# Ru³⁺/Ru²⁺ potential and acidity against a computed hydronium

## Problem

I treat a model of ruthenium dissolved from a metal line into rinse water. Ru²⁺ and Ru³⁺ each carry six water ligands. I want two quantities:

1. the reduction potential $U$ of Ru³⁺/Ru²⁺ against the standard hydrogen electrode (SHE);
2. the p$K_a$ of $[\mathrm{Ru(H_2O)_6}]^{3+}$, which loses one proton to become $[\mathrm{Ru(H_2O)_5OH}]^{2+}$.

Periodic cubic cells hold $N$ = 32, 64 or 128 waters, ligands included, at $T$ = 300 K. Three conversions run from $\eta=0$ to $\eta=1$ on the mixed energy $E_\eta=(1-\eta)E_0+\eta E_1$:

- **ox**: Ru²⁺ → Ru³⁺, one electron removed;
- **h**: H₃O⁺ → H₂O, one proton turned into a dummy;
- **a**: $[\mathrm{Ru(H_2O)_6}]^{3+}$ → $[\mathrm{Ru(H_2O)_5OH}]^{2+}$, one proton turned into a dummy.

The assumed mean gaps $\langle\Delta E\rangle_\eta$, with $\Delta E=E_1-E_0$, are in eV:

| run | $N$ | $\eta=0$ | $\eta=1/2$ | $\eta=1$ |
|---|---|---|---|---|
| ox | 32 | 2.07 | 1.16 | 0.31 |
| ox | 64 | 2.33 | 1.18 | 0.11 |
| ox | 128 | 2.53 | 1.20 | -0.05 |
| h | 32 | 17.40 | 15.36 | 12.52 |
| h | 64 | 17.63 | 15.36 | 12.26 |
| h | 128 | 17.82 | 15.36 | 12.04 |
| a | 32 | 17.60 | 15.79 | 13.14 |
| a | 64 | 17.81 | 15.77 | 12.86 |
| a | 128 | 17.98 | 15.75 | 12.65 |

Further assumed parameters:

- water density $c_w$ = 0.033 Å⁻³;
- dummy spring constant $k$ = 4 eV/Å²;
- $\mu_0$ = 15.8 eV, the free energy of ½H₂(gas, standard pressure) → H⁺(gas, $c^\circ$) + e⁻(at rest in vacuum);
- $\Delta E_{zp}$ = 0.3 eV, the quantum nuclear free energy of a bound proton above its classical value, equal in H₃O⁺ and in the ruthenium acid.

The standard concentration $c^\circ$ is 1 mol/L, for solutes and for the gaseous proton alike.

**Premises.** The solutes are dilute and ideal. Each charge state has one nondegenerate electronic surface. Quantum nuclear corrections to the oxidation cancel. Free energies at fixed cell volume stand for the standard Gibbs energies. Each proton stays on its oxygen during a run, and each run samples all configurations of that assignment. The size error of the combined free energies is proportional to $1/L$, where $L$ is the cell edge.

## Solution

### From gaps to free energies

With $A(\eta)=-k_BT\ln Z(\eta)$, differentiating the configuration integral $Z$ gives

$$\frac{dA}{d\eta}=\langle\Delta E\rangle_\eta,\qquad \Delta A=\int_0^1\langle\Delta E\rangle_\eta\,d\eta .$$

A second derivative gives $d\langle\Delta E\rangle_\eta/d\eta=-\mathrm{var}_\eta(\Delta E)/k_BT$, so the gap cannot rise with $\eta$. If the variance is constant, the gap is linear in $\eta$ and $\Delta A=(\langle\Delta E\rangle_0+\langle\Delta E\rangle_1)/2$. This is linear response.

I have a midpoint too, so I take the gap as a polynomial of at most third degree. Simpson's rule then gives its integral:

$$\Delta A=\tfrac16\left(\langle\Delta E\rangle_0+4\langle\Delta E\rangle_{1/2}+\langle\Delta E\rangle_1\right).$$

### The dummy and the proton count

At $\eta=1$ the dummy feels only a harmonic well, centred on a point fixed in the frame of its host atoms. Its configuration integral is

$$q_d=\int e^{-kr^2/2k_BT}\,d^3r=\left(\frac{2\pi k_BT}{k}\right)^{3/2},$$

which is 0.00818 Å³. Let $z_h$ and $z_w$ be the configuration integrals of the hydronium cell with and without the extra proton. Run h then gives $e^{-\Delta A_h/k_BT}=z_wq_d/z_h$.

Protons are indistinguishable. I divide by 3! permutations for H₃O⁺ and by 2! for H₂O, which leaves a factor 1/3. With the proton's chemical potential $\mu$ and thermal wavelength $\Lambda$,

$$\frac{c_{\mathrm{H_3O^+}}}{c_w}=\frac{q_d}{3\Lambda^3}\,e^{(\Delta A_h+\mu)/k_BT}.$$

In the ruthenium acid any of 6 ligands can become the hydroxide, and either of its 2 protons can leave. The factor is 12:

$$\frac{c_{\mathrm{base}}}{c_{\mathrm{acid}}}=\frac{12\Lambda^3}{q_d}\,e^{-(\Delta A_a+\mu)/k_BT}.$$

### Acidity formula

Multiplying the two ratios removes $\mu$, $\Lambda$ and $q_d$. With $K_a=c_{\mathrm{base}}c_{\mathrm{H_3O^+}}/(c_{\mathrm{acid}}c^\circ)$,

$$k_BT\ln10\;\mathrm{p}K_a=\Delta A_a-\Delta A_h-k_BT\ln\frac{c_w}{c^\circ}-k_BT\ln4 .$$

The equal quantum corrections $\Delta E_{zp}$ cancel here.

### Potential formula

The reaction Ru²⁺ + H⁺(aq) → Ru³⁺ + ½H₂ has standard free energy $+eU$. I split it into three steps:

- Ru²⁺ → Ru³⁺ + e⁻(vacuum) costs $\Delta A_{ox}$.
- H⁺(aq, $c^\circ$) → H⁺(gas, $c^\circ$) costs $k_BT\ln(c^\circ\Lambda^3)-\mu$, with $\mu$ taken at $c_{\mathrm{H_3O^+}}=c^\circ$. This equals $\Delta A_h+k_BT\ln(c_wq_d/3)$. The quantum correction raises the bound state, so it lowers the cost by $\Delta E_{zp}$.
- H⁺(gas) + e⁻(vacuum) → ½H₂ yields $-\mu_0$.

The sum is

$$eU=\Delta A_{ox}+\Delta A_h+k_BT\ln\frac{c_wq_d}{3}-\mu_0-\Delta E_{zp}.$$

### Why the cell's mean potential drops out

A periodic cell fixes its mean potential by convention. An offset $\varphi$ from the vacuum scale shifts the energy of a cell of net charge $Q$ by $Q\varphi$. I take $\varphi$ as equal in all cells of one $N$. Oxidation then shifts by $+e\varphi$ and each deprotonation by $-e\varphi$. Both $X=\Delta A_{ox}+\Delta A_h$ and $Y=\Delta A_a-\Delta A_h$ are free of $\varphi$.

### Numbers

Simpson's rule gives, in eV:

| $N$ | $\Delta A_{ox}$ | $\Delta A_h$ | $\Delta A_a$ | $X$ | $Y$ |
|---|---|---|---|---|---|
| 32 | 1.170 | 15.227 | 15.650 | 16.397 | 0.423 |
| 64 | 1.193 | 15.222 | 15.625 | 16.415 | 0.403 |
| 128 | 1.213 | 15.217 | 15.605 | 16.430 | 0.388 |

At fixed density $L\propto N^{1/3}$. Eliminating the $1/L$ term between the smallest cell (s) and the largest (l) gives

$$X_\infty=X_l+\frac{X_l-X_s}{(N_l/N_s)^{1/3}-1},$$

and likewise for $Y$. I find $X_\infty$ = 16.487 eV and $Y_\infty$ = 0.329 eV. The middle cell was not used, and its $X$ and $Y$ lie within 1 meV of the two lines.

$N^{-1/3}$, proportional to $1/L$ at fixed density, is the horizontal axis of the plot, which shows how far $X$ and $Y$ lie from their extrapolated values at $T$ = 300 K. The lines pass through the smallest and the largest cell. Even at $N$ = 128, $X$ is still 57 meV too low and $Y$ 60 meV too high.

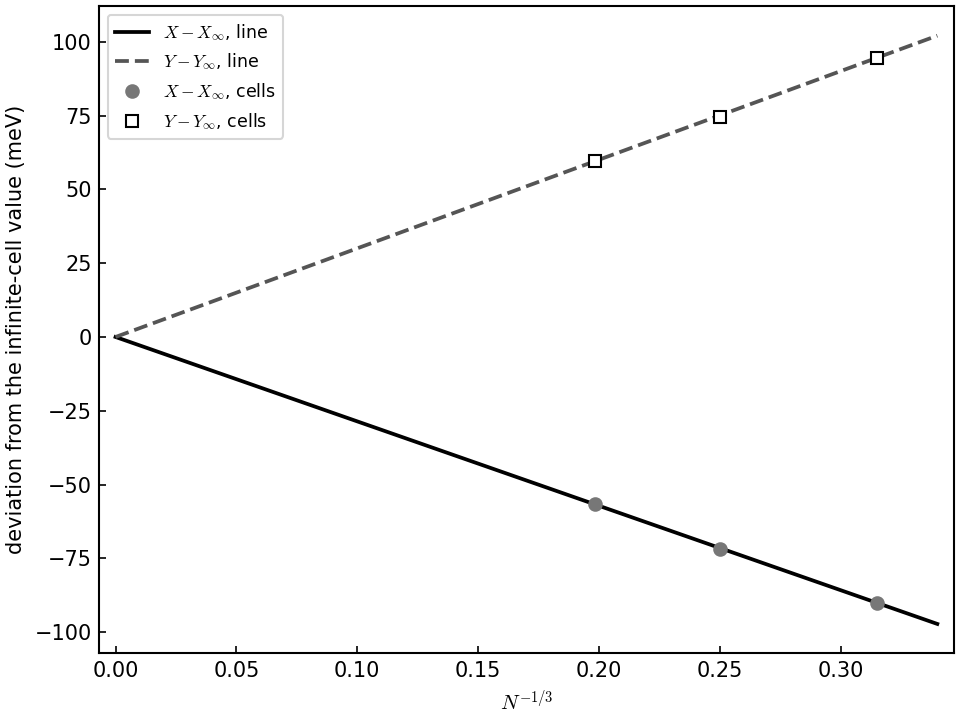

**Potential.** The dummy and standard-state term $k_BT\ln(c_wq_d/3)$ is -0.241 eV. Hence

$eU$ = 16.487 eV + (-0.241 eV) − 15.8 eV − 0.3 eV = 0.146 eV,

so **$U$ = 0.15 V against SHE** for this model.

**Acidity.** Here $k_BT\ln(c_w/c^\circ)$ = 0.104 eV, $k_BT\ln4$ = 0.036 eV and $k_BT\ln10$ = 0.0595 eV. Hence

p$K_a$ = (0.329 − 0.104 − 0.036) eV / (0.0595 eV),

so **p$K_a$ = 3.2** for this model.

**Linear response compared.** In the largest cell the endpoint averages alone give $X$ = 16.17 eV, against 16.43 eV with the midpoints. The hydronium run causes this difference: its endpoint average falls 0.29 eV below its Simpson value, while that of the oxidation lies 0.03 eV above.